# Incorporated fraction of an adsorbed dopant reservoir

A layer of dopant atoms adsorbed on a substrate at the start of epitaxy is a finite reservoir. In the model of this page it drains by two routes: the growing crystal buries it, and it desorbs into the gas. The buried part forms an autodoping tail in a film to which no dopant is supplied. We derive the decay length $L$ of this tail and the fraction $f$ of the initial adlayer that ends up in the crystal,

$$L=\frac{v\lambda}{v+k_d\lambda},\qquad f=\frac{v}{v+k_d\lambda},$$

where $v$ is the growth rate, $\lambda$ the segregation length and $k_d$ the desorption rate constant. We then recover $f$ by counting atomic layers, show that it keeps its value when the buried dopant diffuses, and evaluate it for a model of phosphorus on Si(001).

## Conventions and premises

The coordinate $z$ is fixed in the crystal and points in the growth direction. The original substrate surface is at $z=0$, and growth starts at $t=0$.

The adlayer holds $N(t)$ dopant atoms per unit area, with $N(0)=N_0$. Its coverage in monolayers is $\theta=N/n_s$, where $n_s$ is the number of lattice sites per unit area in one atomic layer. The crystal holds $C(z,t)$ dopant atoms per unit volume, whatever their charge state. An atom in the adlayer is not counted in $C$.

The premises are these.

1. **Planar, steady growth.** The surface is flat and laterally uniform. It lies at $z=vt$, with constant $v>0$.
2. **Linear incorporation.** The crystal directly beneath the surface has the concentration $C(vt,t)=N(t)/\lambda$, with constant $\lambda>0$. This relation defines the segregation length: it is the thickness of crystal that would hold, at the concentration being incorporated, as many atoms as the adlayer.
3. **First-order desorption.** Dopant leaves for the gas at the rate $k_dN$ per unit area, with constant $k_d\ge 0$.
4. **No other source.** No dopant arrives from the gas, desorbed atoms do not return, and the substrate contains none of this dopant at $t=0$.
5. **No diffusion in the solid.** A buried atom stays where it was buried. Step 7 replaces this premise.
6. **Dilute adlayer under fixed conditions.** The coverage satisfies $\theta\ll1$, and the dopant does not alter $v$, $\lambda$ or $k_d$. Temperature and gas composition are held fixed during a run, and the precursor chemistry enters through the values of these three constants.

Steps 1 to 4 hold under premises 1 to 6. Later steps state what they add or replace.

## Step 1. Balance the dopant atoms

At any time a dopant atom is in the adlayer, in the crystal or in the gas. The buried and desorbed amounts per unit area are

$$Q_b(t)=\int_0^{vt}C(z,t)\,dz,\qquad Q_d(t)=\int_0^t k_dN(t')\,dt'. \tag{1}$$

The first integral starts at $z=0$ because the substrate is initially free of the dopant (premise 4) and none diffuses into it (premise 5). The second integral is premise 3 summed over time. Since nothing is supplied, the three populations add up to the initial one:

$$N(t)+Q_b(t)+Q_d(t)=N_0. \tag{2}$$

To turn this into a rate equation we need $dQ_b/dt$. The upper limit of its integral moves, so the Leibniz rule gives a boundary term and an interior term:

$$\frac{dQ_b}{dt}=v\,C(vt,t)+\int_0^{vt}\frac{\partial C}{\partial t}\,dz .$$

The interior term vanishes by premise 5, and premise 2 turns the boundary term into $vN/\lambda$. Burial therefore acts on the adlayer as a first-order loss:

$$\frac{dQ_b}{dt}=k_iN,\qquad k_i\equiv\frac{v}{\lambda}. \tag{3}$$

The incorporation rate constant $k_i$ is the reciprocal of the time needed to grow a thickness $\lambda$. Differentiating Eq. (2) and inserting Eq. (3) and $dQ_d/dt=k_dN$ gives the equation of the reservoir,

$$\frac{dN}{dt}=-\left(\frac{v}{\lambda}+k_d\right)N. \tag{4}$$

## Step 2. Solve for the adlayer

Define the lifetime $\tau$ by $1/\tau=k_i+k_d$. It is constant by premises 1 to 3, and finite because $k_i>0$. Multiplying Eq. (4) by the integrating factor $e^{t/\tau}$ gives

$$\frac{d}{dt}\left(Ne^{t/\tau}\right)=e^{t/\tau}\left(\frac{dN}{dt}+\frac{N}{\tau}\right)=0 .$$

The product $Ne^{t/\tau}$ thus keeps its initial value $N_0$, and

$$N(t)=N_0\,e^{-t/\tau},\qquad \tau=\frac{\lambda}{v+k_d\lambda}. \tag{5}$$

The adlayer empties as $t\to\infty$, so each of its atoms is finally either buried or desorbed.

## Step 3. Convert time into depth

The plane at height $z>0$ is formed when the surface passes it, at $t=z/v$. It receives the concentration $N(z/v)/\lambda$ by premise 2 and keeps it by premise 5. The depth profile is therefore a record of the history of the adlayer. For $0<z\le vt$, Eq. (5) gives

$$C(z)=C_0\,e^{-z/L},\qquad C_0=\frac{N_0}{\lambda}, \tag{6}$$

where the tail length is the thickness grown in one lifetime:

$$L=v\tau=\frac{v\lambda}{v+k_d\lambda}. \tag{7}$$

The starting concentration $C_0$ does not contain $k_d$, because at $t=0$ desorption has had no time to act. At fixed $N_0$ and $\lambda$, desorption during growth steepens the tail and leaves its starting value unchanged.

Taking the reciprocal of Eq. (7) separates the two loss routes:

$$\frac1L=\frac1\lambda+\frac{k_d}{v}. \tag{8}$$

For $k_d>0$ the second term is the reciprocal of $v/k_d$, the thickness grown in one desorption time. A sum of two positive terms exceeds the larger term and is at most twice that term. Hence $L$ is shorter than the smaller of $\lambda$ and $v/k_d$, and at least half as long.

Solving Eq. (6) for the height at which the tail has fallen to a chosen level $C_*<C_0$ gives

$$z_*=L\ln\frac{N_0}{\lambda C_*}. \tag{9}$$

## Step 4. Integrate the tail

Let the film have reached the thickness $H$, at the time $t=H/v$. Inserting Eq. (6) into the first integral of Eq. (1) gives

$$Q_b=\frac{N_0}{\lambda}\int_0^He^{-z/L}\,dz=N_0\,\frac{L}{\lambda}\left(1-e^{-H/L}\right). \tag{10}$$

The incorporated fraction $f$ is defined as the limit of $Q_b/N_0$ for a thick film. As $H\to\infty$ the exponential vanishes, and Eq. (7) gives the result:

$$\boxed{\,f=\frac{L}{\lambda}=\frac{v}{v+k_d\lambda}=\frac{k_i}{k_i+k_d}\,} \tag{11}$$

The desorbed amount follows from the second integral of Eq. (1). With Eq. (5) and $t/\tau=H/L$,

$$Q_d=N_0\,k_d\tau\left(1-e^{-H/L}\right),\qquad k_d\tau=\frac{k_d\lambda}{v+k_d\lambda}=1-f .$$

At thickness $H$ the initial adlayer is therefore divided as

$$\frac{N}{N_0}=e^{-H/L},\qquad \frac{Q_b}{N_0}=f\left(1-e^{-H/L}\right),\qquad \frac{Q_d}{N_0}=(1-f)\left(1-e^{-H/L}\right). \tag{12}$$

The three shares add up to one for every $H$, as Eq. (2) requires.

The last form in Eq. (11) can also be read off the rates. In an interval $dt$ the crystal takes $k_iN\,dt$ atoms per unit area and the gas takes $k_dN\,dt$. The common factor $N$ cancels from their ratio, so the crystal receives the same share $k_i/(k_i+k_d)$ of the loss in every interval. This cancellation is why $f$ is independent of $N_0$, and it rests on both losses being linear in $N$ (premises 2 and 3).

## Step 5. Draw the consequences

### One dimensionless group

Define the ratio of the two rate constants,

$$\rho=\frac{k_d}{k_i}=\frac{k_d\lambda}{v},\qquad\text{so that}\qquad f=\frac{1}{1+\rho},\qquad L=\frac{\lambda}{1+\rho}. \tag{13}$$

For $\rho\to0$ the fraction is $f=1-\rho+O(\rho^2)$ and $L$ tends to $\lambda$: the reservoir is buried, and segregation sets the tail length. For $\rho\to\infty$ the fraction is $f=1/\rho+O(\rho^{-2})$ and the ratio of $L$ to $v/k_d$ tends to one: the reservoir desorbs, and desorption sets the tail length. Half of the reservoir is buried at $\rho=1$, that is, at the growth rate $v=k_d\lambda$.

For $k_d>0$, Eq. (13) gives $d\ln f/d\ln\rho=-\rho/(1+\rho)=-(1-f)$. Together with $L=f\lambda$, this fixes the response to small changes of the parameters from one run to another:

$$d\ln f=(1-f)\,(d\ln v-d\ln k_d-d\ln\lambda),$$

$$d\ln L=f\,d\ln\lambda+(1-f)\,(d\ln v-d\ln k_d).$$

With the other two parameters fixed, faster growth raises both $f$ and $L$, and faster desorption lowers both. A larger segregation length lengthens the tail but lowers the buried fraction, because it keeps the atoms on the surface, exposed to desorption, for longer.

### A pause before growth

Suppose the surface waits for a time $t_p$ before growth starts, with the same $k_d$. While $v=0$ nothing is buried, and Eq. (4) reduces to $dN/dt=-k_dN$. Growth then begins with a reservoir smaller by the factor $e^{-k_dt_p}$. The buried fraction of the adlayer present before the pause is $f\,e^{-k_dt_p}$. The pause scales the whole profile by the same factor and leaves $L$ unchanged, since Eq. (7) does not contain $N_0$.

### What a depth profile determines

The profile of Eq. (6) is fixed by two numbers, $C_0$ and $L$. With $v$ known, the model has three unknowns, $N_0$, $\lambda$ and $k_d$. Choose any $\lambda'\ge L$ that keeps the adlayer dilute, and set

$$N_0'=C_0\lambda',\qquad k_d'=v\left(\frac1L-\frac1{\lambda'}\right).$$

By Eqs. (6) and (8) these parameters give the same profile, yet their buried fraction is $L/\lambda'$. A single profile thus fixes the buried dose $C_0L$ and leaves $f$ undetermined.

An independent value of $N_0$ removes the ambiguity, through $f=C_0L/N_0$. So does a second run at another growth rate, under the added premise that $\lambda$ and $k_d$ are the same in both runs. Writing Eq. (8) as $v/L=v/\lambda+k_d$ for the pairs $(v_1,L_1)$ and $(v_2,L_2)$ gives two linear equations for $1/\lambda$ and $k_d$. Their solution is

$$\frac1\lambda=\frac{v_2/L_2-v_1/L_1}{v_2-v_1},\qquad k_d=\frac{v_1v_2}{v_2-v_1}\left(\frac1{L_1}-\frac1{L_2}\right),$$

and Eq. (11) then gives $f$ for each run.

## Step 6. Recover the result by counting atomic layers

We now replace the continuous growth of premises 1 and 2 by growth in layers of thickness $h$, each taking the time $h/v$. During this time the adlayer desorbs, and the share $\sigma=e^{-x}$ survives, with $x=k_dh/v$. When the layer is completed, it traps the share $p$ of the survivors, with $0<p\le1$. The others move to the new surface.

A layer that traps $pN$ atoms per unit area has the concentration $pN/h$. This has the form of premise 2 if

$$\lambda=\frac{h}{p}.$$

The segregation length is thus the layer thickness divided by the trapping probability per layer, and $x=p\rho$.

Each completed layer multiplies the reservoir by $\sigma(1-p)$. Layer number $j=1,2,\dots$ therefore traps $p\sigma\,[\sigma(1-p)]^{j-1}N_0$ atoms per unit area. Since $0\le\sigma(1-p)<1$, the geometric series converges, and the buried fraction of the layer model is

$$f_h=\sum_{j=1}^{\infty}p\sigma\,[\sigma(1-p)]^{j-1}=\frac{p\sigma}{1-\sigma(1-p)}=\frac{p}{e^{x}-1+p}. \tag{14}$$

To compare this with Eq. (13), write $1/f=1+x/p$ and subtract the reciprocals:

$$\frac1{f_h}-\frac1f=\frac{e^x-1-x}{p}.$$

For $x\ge0$, Taylor's theorem with the Lagrange remainder places the numerator between $0$ and $x^2e^x/2$. The lower bound shows that $f_h\le f$. Multiplying the difference by $f_h$, and then using the upper bound and $f_h\le f$, gives

$$0\le\frac{f-f_h}{f}\le\frac12\,p\,f\rho^2e^{p\rho}. \tag{15}$$

At fixed $\rho$ the right side vanishes as $p=h/\lambda\to0$. Equation (11) is therefore the limit of the layer count when the segregation length spans many atomic layers, and Eq. (15) bounds the difference at finite $h$.

## Step 7. Allow the buried dopant to diffuse

We return to continuous growth and replace premise 5 by Fick's law, $\partial C/\partial t=D\,\partial^2C/\partial z^2$, with constant $D>0$ in the film and in a semi-infinite substrate. Premise 2 is kept as the boundary condition at the surface, whichever way dopant crosses it. The buried amount $Q_b$ now includes atoms that have diffused to $z<0$.

Introduce the depth below the moving surface, $y=vt-z\ge0$, and write $c(y,t)=C(vt-y,t)$. By the chain rule,

$$\frac{\partial c}{\partial t}+v\frac{\partial c}{\partial y}=D\frac{\partial^2c}{\partial y^2},\qquad c(0,t)=\frac{N(t)}{\lambda},\qquad c(y,0)=0\ \ \text{for}\ y>0, \tag{16}$$

with $c\to0$ at great depth. Integrating Eq. (16) over $y$ gives the net flux $J$ into the crystal, and conservation of atoms gives the new reservoir equation:

$$J=\frac{dQ_b}{dt}=\left(vc-D\frac{\partial c}{\partial y}\right)_{y=0},\qquad \frac{dN}{dt}=-J-k_dN. \tag{17}$$

Denote Laplace transforms by a tilde, as in $\tilde N(s)=\int_0^\infty Ne^{-st}\,dt$. Because the crystal is initially undoped, Eq. (16) becomes $s\tilde c+v\tilde c'=D\tilde c''$, where primes mean derivatives with respect to $y$. The trial solution $e^{-qy}$ requires $Dq^2+vq-s=0$. For $s>0$ one root is positive and one is negative. The negative root makes the solution grow with depth and is excluded, which leaves

$$\tilde c=\frac{\tilde N}{\lambda}\,e^{-qy},\qquad q=\frac{\sqrt{v^2+4Ds}-v}{2D}.$$

The transformed flux of Eq. (17) is then

$$\tilde J=\frac{w}{\lambda}\,\tilde N,\qquad w(s)=v+Dq=\frac{v+\sqrt{v^2+4Ds}}{2}.$$

The transformed reservoir equation reads $s\tilde N-N_0=-\tilde J-k_d\tilde N$. Solving it gives

$$\tilde N=\frac{N_0}{s+k_d+w/\lambda},\qquad \tilde J=\frac{N_0\,w}{\lambda(s+k_d)+w}. \tag{18}$$

For $\operatorname{Re}s\ge0$ the principal square root has a positive real part, so the denominators do not vanish there. The branch point lies at $s=-v^2/(4D)<0$. All singularities are thus in the left half-plane, and the final-value theorem applies to $\tilde Q_b=\tilde J/s$. Since $w(0)=v$,

$$\frac{Q_b(\infty)}{N_0}=\frac{\tilde J(0)}{N_0}=\frac{v}{v+k_d\lambda}.$$

The diffusion coefficient enters the time dependence in Eq. (18) and drops out of the final amount. The buried fraction of Eq. (11) therefore holds for every constant $D$ under the premises of this step. The exponential profile of Eq. (6) and the shares of Eq. (12) were derived with premise 5.

## Numerical illustration: phosphorus on Si(001)

Take an initial coverage of 0.01 monolayer of P on Si(001), overgrown from SiH₂Cl₂ at 850 °C, which is $T$ = 1123.15 K. We describe this setting by premises 1 to 6 and give the desorption constant the Arrhenius form

$$k_d=\nu\exp\left(-\frac{E_d}{k_BT}\right),$$

where $k_B$ is the Boltzmann constant. All six parameters in the table are assumed round values of a model system. The results below belong to this model and are not measured properties of phosphorus on silicon.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Sites per area in one layer | $n_s$ | 7 × 10¹⁴ cm⁻² |
| Layer thickness | $h$ | 0.14 nm |
| Growth rate | $v$ | 0.5 nm/s |
| Segregation length | $\lambda$ | 20 nm |
| Desorption prefactor | $\nu$ | 10¹³ s⁻¹ |
| Desorption barrier | $E_d$ | 3.3 eV |

**Rates.** The reservoir starts with $N_0=\theta n_s$ = 7.00 × 10¹² cm⁻². With $k_BT$ = 0.0968 eV, the desorption constant is $k_d$ = 0.0156 s⁻¹. Equation (3) gives the larger incorporation constant $k_i$ = 0.0250 s⁻¹. Their ratio is $\rho$ = 0.623, and the lifetime of the adlayer is $\tau$ = 24.6 s.

**Tail.** By Eqs. (6) and (7), the profile starts at $C_0$ = 3.50 × 10¹⁸ cm⁻³ and decays with $L$ = 12.3 nm. By Eq. (9), it reaches a chosen level of 10¹⁶ cm⁻³ at $z_*$ = 72.2 nm. With desorption switched off, the same level would be reached at 117 nm.

**Division of the reservoir.** Equations (6) and (12) give the following values as the film thickens.

| $H$ (nm) | $C(H)$ (cm⁻³) | Share in adlayer | Share buried | Share desorbed |
|---|---|---|---|---|
| 10 | 1.55 × 10¹⁸ | 0.444 | 0.342 | 0.213 |
| 30 | 3.07 × 10¹⁷ | 0.088 | 0.562 | 0.350 |
| 60 | 2.69 × 10¹⁶ | 0.008 | 0.611 | 0.381 |

**Layer count.** The trapping probability is $p=h/\lambda$ = 0.0070 per layer, and Eq. (14) gives $f_h$ = 0.6157. Its relative difference from the continuum value is 8.37 × 10⁻⁴, within the bound of 8.40 × 10⁻⁴ set by Eq. (15).

**Incorporated fraction.** Equation (11) gives $f$ = 0.6162. This is more than half, because the growth rate exceeds $k_d\lambda$ = 0.311 nm/s. Lowering the assumed barrier by 0.1 eV would give $f$ = 0.364, and raising it by the same amount would give $f$ = 0.819. With the tabulated parameters, 2.69 × 10¹² cm⁻² of the initial phosphorus leaves with the gas, and 4.31 × 10¹² cm⁻², or 61.6 % of the adlayer, is buried in the film.

The incorporated fraction rises from near zero in slow growth, where the reservoir desorbs, to near one in fast growth, where it is buried, and passes one half at $v=k_d\lambda$. The curves show Eq. (11) against the growth rate at 850 °C, with $\lambda$ = 20 nm and $\nu$ held fixed, for the assumed barrier $E_d$ = 3.3 eV and for barriers 0.1 eV lower and higher. Each increase of the barrier by this amount moves the curve to growth rates lower by a factor of 2.8, without changing its shape on the logarithmic axis.

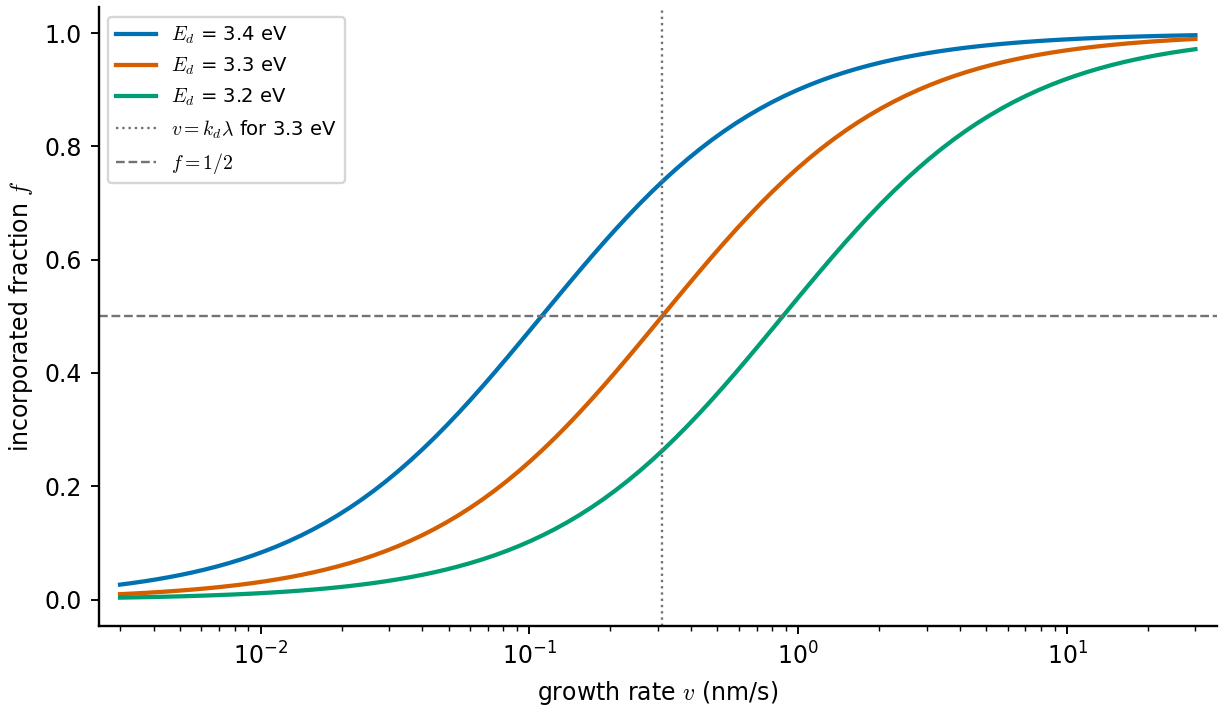

